\section{Emissivity error and oxidation rate}

An emissivity error in a pyrometer loop multiplies an Arrhenius growth rate by a power of the emissivity ratio. The problems below derive that power law, find its correction from Planck's law, and apply it to a model silicon wafer in a rapid thermal oxidation chamber.

\subsection{Conventions and premises}

Temperatures are absolute, $k$ is the Boltzmann constant and $\ln$ is the natural logarithm. The pyrometer detects a narrow band at vacuum wavelength $\lambda$, with photon energy $h\nu=hc/\lambda$. The symbols are:
\begin{itemize}
\item $\varepsilon$: true emissivity of the wafer in this band, toward the detector, at the true temperature;
\item $\varepsilon_s$: emissivity entered in the controller;
\item $\rho=\varepsilon/\varepsilon_s$: emissivity ratio;
\item $T$: true wafer temperature;
\item $T_i$: indicated temperature, which the controller holds.
\end{itemize}

Three premises are used throughout.
\begin{enumerate}
\item The detector receives light emitted by the wafer and no stray light. Its optical throughput is the one found in calibration.
\item The wafer has one uniform temperature, and the loop holds the indicated value without offset.
\item The growth rate constant is $K(T)=K_0\,e^{-E/kT}$, with $K_0$ and $E$ constant between $T_i$ and $T$. Gas composition and pressure are fixed.
\end{enumerate}

\subsection{Problem 1: the detected signal}

Write the pyrometer signal from Planck's law and reduce it to the Wien limit. Find the fraction of the signal that this reduction drops, and evaluate it for a wavelength of 1550 nm and a temperature of 1300 K.

\textbf{Solution.} At fixed photon energy, Planck's law gives a blackbody radiance proportional to $1/(e^{x}-1)$, where $x=h\nu/kT$. The remaining factors depend on frequency and optics but not on temperature. Collect them in a constant $G$. The wafer signal is then
\begin{equation}
S=\frac{\varepsilon G}{e^{x}-1}=\frac{\varepsilon G\,e^{-x}}{1-e^{-x}} .
\label{planck}
\end{equation}
The Wien limit is $e^{-x}\ll 1$. Replacing the last denominator by 1 gives
\begin{equation}
S_W=\varepsilon G\,e^{-h\nu/kT} .
\label{wien}
\end{equation}
Division of \eqref{wien} by \eqref{planck} gives $S_W/S=1-e^{-x}$. The Wien form therefore drops the fraction $e^{-x}$ of the Planck signal.

For the stated wavelength, $h\nu=0.7999$ eV. At the stated temperature $x=7.14$, and the dropped fraction is 0.0792 \%. This is an error in signal at a known temperature. Its effect on the growth rate is a separate question, answered in Problem 5.

\subsection{Problem 2: the true temperature}

The controller holds $T_i$ while using $\varepsilon_s$. Find $T$ in the Wien limit, and decide whether the wafer is too hot or too cold when its emissivity is below the entered value.

\textbf{Solution.} One and the same signal has two descriptions. The wafer produces it with $\varepsilon$ and $T$. The controller interprets it with $\varepsilon_s$ and $T_i$. Equating the two expressions gives
\begin{equation}
\varepsilon\,e^{-h\nu/kT}=\varepsilon_s\,e^{-h\nu/kT_i} .
\label{balance}
\end{equation}
The throughput $G$ has cancelled. Take logarithms and solve for the inverse temperature:
\begin{equation}
\frac1T=\frac1{T_i}+\frac{k}{h\nu}\ln\rho .
\label{inverse}
\end{equation}
A positive $T$ requires the right side to be positive, which means $\rho>e^{-h\nu/kT_i}$.

If $\varepsilon<\varepsilon_s$, then $\ln\rho<0$, so $1/T<1/T_i$ and the wafer is too hot. The loop demands a fixed signal, and a weaker emitter has to be hotter to supply it. If $\varepsilon>\varepsilon_s$, the wafer is too cold.

The temperature error follows by multiplying \eqref{inverse} by $T\,T_i$:
\begin{equation}
T-T_i=-\frac{k\,T\,T_i}{h\nu}\ln\rho .
\label{shift}
\end{equation}
For a small error, setting $T\approx T_i$ on the right gives the first-order shift
\begin{equation}
\Delta T_1=-\frac{kT_i^2}{h\nu}\ln\rho .
\label{firstorder}
\end{equation}
The ratio of \eqref{shift} to \eqref{firstorder} is $T/T_i$. The first-order form thus understates the size of a hot error and overstates the size of a cold one.

\subsection{Problem 3: the growth-rate multiplier}

Let $M=K(T)/K(T_i)$ be the factor by which the rate constant differs from its intended value. Express $M$ through $\rho$, $E$ and $h\nu$.

\textbf{Solution.} The Arrhenius law gives
\begin{equation}
M=\exp\!\left[-\frac Ek\left(\frac1T-\frac1{T_i}\right)\right] .
\label{arrhenius}
\end{equation}
The prefactor $K_0$ has cancelled. Equation \eqref{inverse} supplies the difference of inverse temperatures, so that
\begin{equation}
M=\exp\!\left(-\frac{E}{h\nu}\ln\rho\right)
=\left(\frac{\varepsilon}{\varepsilon_s}\right)^{-n},
\qquad n=\frac{E}{h\nu} .
\label{main}
\end{equation}
This is the central result. It contains no temperature, because both the Wien signal and the rate constant are exponentials in $1/T$. The pyrometer fixes the difference in $1/T$ with the energy scale $h\nu$, and the growth reads that difference with the energy scale $E$. Their ratio is the exponent.

For $E>0$ the sign agrees with Problem 2: an emissivity below the entered value makes the wafer hotter and gives $M>1$.

The exponent can also be written $n=E\lambda/(hc)$. At a fixed emissivity ratio, doubling the detection wavelength doubles $n$ and squares $M$. A comparison of two wavelengths therefore needs the value of $\rho$ at each of them.

The curves for two wavelengths cross at $\rho=1$, where $M=1$, and at every other ratio the curve for the longer wavelength lies farther from the intended rate. Plotted is the Wien multiplier \eqref{main} against the emissivity ratio for detection at 775 nm and 1550 nm, with the activation energy fixed at 2.0 eV.

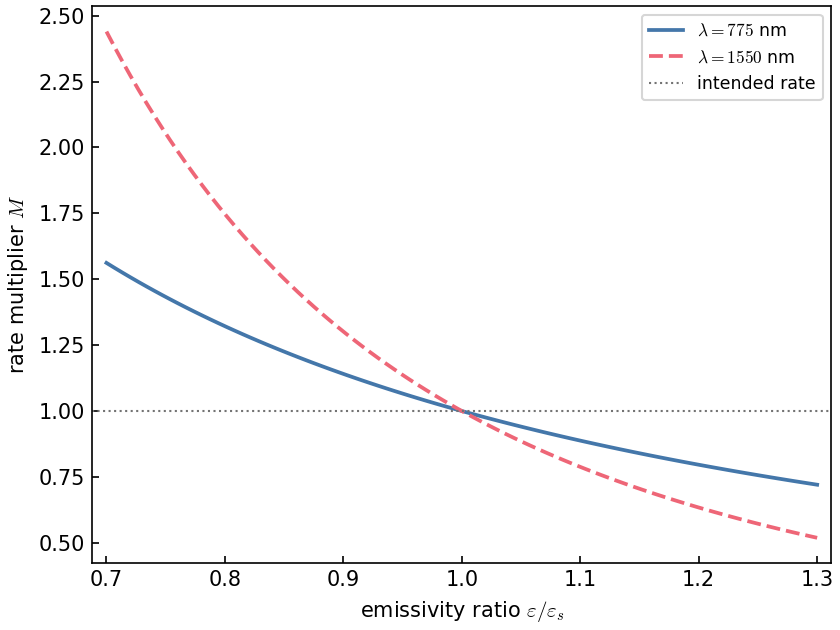

\subsection{Problem 4: thickness, time and tolerance}

Translate $M$ into oxide thickness for two growth laws, each starting from a bare wafer. In the linear law $dz/dt=K$. In the parabolic law $dz/dt=K/(2z)$. Then find the range of $\rho$ that keeps the rate constant within a fraction $\delta$ of its intended value, where $0<\delta<1$.

\textbf{Solution.} At constant temperature the linear law integrates to $z=Kt$. The parabolic law gives $2z\,dz=K\,dt$, hence $z^2=Kt$. Replace the intended constant $K$ by $MK$ and keep the hold time fixed. With $z_0$ the intended thickness,
\begin{equation}
\frac{z}{z_0}=M\quad\text{(linear)},\qquad
\frac{z}{z_0}=\sqrt M\quad\text{(parabolic)} .
\label{thickness}
\end{equation}
In the parabolic case $E$ is the activation energy of the constant in $z^2=Kt$. The multiplier $M$ compares rates at equal thickness, while $\sqrt M$ compares thicknesses at equal time.

Both laws depend on the product $Kt$. The time needed to reach a chosen thickness is therefore divided by $M$ in both cases.

For the tolerance, require $1-\delta\le\rho^{-n}\le1+\delta$. Since $\rho^{-n}$ decreases with $\rho$ for $n>0$, inversion exchanges the limits:
\begin{equation}
(1+\delta)^{-1/n}\le\rho\le(1-\delta)^{-1/n} .
\label{tolerance}
\end{equation}
For small errors, differentiation of $\ln M=-n\ln\rho$ gives
\begin{equation}
\frac{dM}{M}=-n\,\frac{d\rho}{\rho} .
\label{sensitivity}
\end{equation}
To first order, the fractional rate error is $n$ times the fractional emissivity error, with the opposite sign.

\subsection{Problem 5: the multiplier from Planck's law}

Repeat the derivation without the Wien limit, for a controller that also converts signal to temperature with Planck's law. Determine whether \eqref{main} overstates or understates the rate error.

\textbf{Solution.} Let $x_i=h\nu/kT_i$ and $q=e^{-x_i}$. The signal balance is now
\begin{equation}
\frac{\varepsilon}{e^x-1}=\frac{\varepsilon_s}{e^{x_i}-1},
\qquad\text{so}\qquad
e^x=1+\rho\,(e^{x_i}-1) .
\label{planckbalance}
\end{equation}
Multiply the second equation by $q$:
\begin{equation}
e^{x-x_i}=\rho+(1-\rho)q .
\label{mean}
\end{equation}
The Arrhenius ratio \eqref{arrhenius} equals $e^{-n(x-x_i)}$, because $E/kT=nx$. The Planck multiplier is therefore
\begin{equation}
M_P=\left[\rho+(1-\rho)q\right]^{-n} .
\label{planckmultiplier}
\end{equation}
For $q\to0$ it returns to \eqref{main}. At finite $q$ the indicated temperature enters the result through $q$.

The bracket equals $(1-q)\rho+q\cdot1$. This is a weighted mean of $\rho$ and 1, since $0<q<1$. For $\rho\ne1$ it lies strictly between them, so $M_P$ lies strictly between $M$ and 1. Within the stated premises, the Wien formula overstates the departure of the rate from its intended value, for either sign of the emissivity error.

\subsection{Problem 6: emissivity that drifts during the hold}

Suppose that the entered emissivity is correct at the start of the hold. The true emissivity then changes linearly in time, so that the ratio goes from 1 to $\rho_1$ at the end. The wafer temperature follows the signal balance at each instant. Find the time-averaged multiplier in the Wien limit.

\textbf{Solution.} Let $u$ be the elapsed fraction of the hold, from 0 to 1. Then $\rho(u)=1+(\rho_1-1)u$, and \eqref{main} applies at each $u$. For $\rho_1\ne1$ and $n\ne1$,
\begin{equation}
\overline M=\int_0^1\rho(u)^{-n}\,du
=\frac{1}{\rho_1-1}\int_1^{\rho_1}\rho^{-n}\,d\rho
=\frac{\rho_1^{\,1-n}-1}{(1-n)(\rho_1-1)} .
\label{drift}
\end{equation}
For $n=1$ the same integral is $\ln\rho_1/(\rho_1-1)$.

The final thickness follows from $\int K\,dt$. It is multiplied by $\overline M$ in the linear law and by $\sqrt{\overline M}$ in the parabolic law.

The average multiplier differs from the multiplier of the average ratio. The second derivative of $\rho^{-n}$ is $n(n+1)\rho^{-n-2}$, which is positive for $n>0$. The function is convex, and Jensen's inequality gives
\begin{equation}
\overline M>\left(\frac{1+\rho_1}{2}\right)^{-n}
\qquad(\rho_1\ne1) .
\label{jensen}
\end{equation}
Inserting the mean emissivity into \eqref{main} therefore underestimates the grown thickness in this drift model.

\subsection{Problem 7: growth at 2.0 eV viewed at 1550 nm}

A model silicon wafer is oxidised with activation energy 2.0 eV. The pyrometer works at 1550 nm, the indicated temperature is 1300 K and the controller uses $\varepsilon_s=0.70$. The true emissivity is assumed to be $\varepsilon=0.63$. The recipe is designed for 5.0 nm of oxide in 60 s at the indicated temperature.
\begin{enumerate}
\item[(a)] Find the rate multiplier, the true temperature and the oxide thickness.
\item[(b)] Tabulate the effect of other emissivity ratios.
\item[(c)] Find the emissivity range for a rate tolerance of 2 \%.
\item[(d)] Correct the recipe in two alternative ways.
\item[(e)] Evaluate the Planck correction and the drift case.
\end{enumerate}

\textbf{Solution.} (a) The exponent is
\begin{equation}
n=\frac{E}{h\nu}=\frac{2.0\ \text{eV}}{0.7999\ \text{eV}}=2.500 .
\end{equation}
The setting therefore has the rate law
\begin{equation}
M=\left(\frac{\varepsilon}{\varepsilon_s}\right)^{-2.50} .
\end{equation}
With $\rho=0.90$ the multiplier is $M=1.301$. The true emissivity is 10 \% below the entered value, and the rate constant is 30.1 \% above its intended value.

Equation \eqref{inverse} gives $T=1319.5$ K, which is 19.5 K above the indicated value. The first-order form \eqref{firstorder} gives 19.2 K.

If the growth is linear, the oxide is 6.51 nm thick. If it is parabolic, the thickness is 5.70 nm. These are two alternative models, each with its prefactor chosen to meet the design thickness at $T_i$.

(b) Equations \eqref{inverse} and \eqref{main} give the following values at the same indicated temperature.

\begin{center}
\begin{tabular}{ccc}
$\varepsilon/\varepsilon_s$ & $T-T_i$ (K) & $M$ \\
\hline
0.90 & $19.5$ & 1.301 \\
0.95 & $9.4$ & 1.137 \\
1.05 & $-8.8$ & 0.885 \\
1.10 & $-17.1$ & 0.788 \\
\end{tabular}
\end{center}

The temperature column depends on $T_i$. The multiplier column does not, in the Wien limit.

(c) With $\delta$ equal to 2 \%, equation \eqref{tolerance} allows ratios from 0.9921 to 1.0081. For the entered $\varepsilon_s$, the true emissivity has to lie between 0.6945 and 0.7057. The assumed value lies outside this range.

(d) One correction keeps the wrong emissivity setting and the hot wafer but shortens the hold. The required time is $t_0/M=46.1$ s, with $t_0$ the original hold time. It gives the design thickness under either growth law.

The other correction keeps the time and restores the intended wafer temperature $T_0=1300$ K. Setting $T=T_0$ in \eqref{inverse} gives the new indicated temperature $T_i'$:
\begin{equation}
\frac1{T_i'}=\frac1{T_0}-\frac{k}{h\nu}\ln\rho .
\end{equation}
The result is $T_i'=1281.1$ K. This lies below $T_0$, since the wafer runs hotter than indicated. Entering the true emissivity in the controller restores $T_0$ as well, and then the indicated temperature stays at $T_0$. The two changes are not to be combined, because each removes the full error.

(e) Equation \eqref{planckmultiplier} gives $M_P=1.30111$, compared with $M=1.30139$ from the Wien formula. The Wien value is higher by 0.022 \%.

If the ratio instead drifts linearly from 1 to 0.90 during the hold, equation \eqref{drift} gives $\overline M=1.141$. The ratio at the middle of the hold would give 1.137, which is lower, in agreement with \eqref{jensen}. In the linear law the drift produces 5.71 nm of oxide, and in the parabolic law 5.34 nm.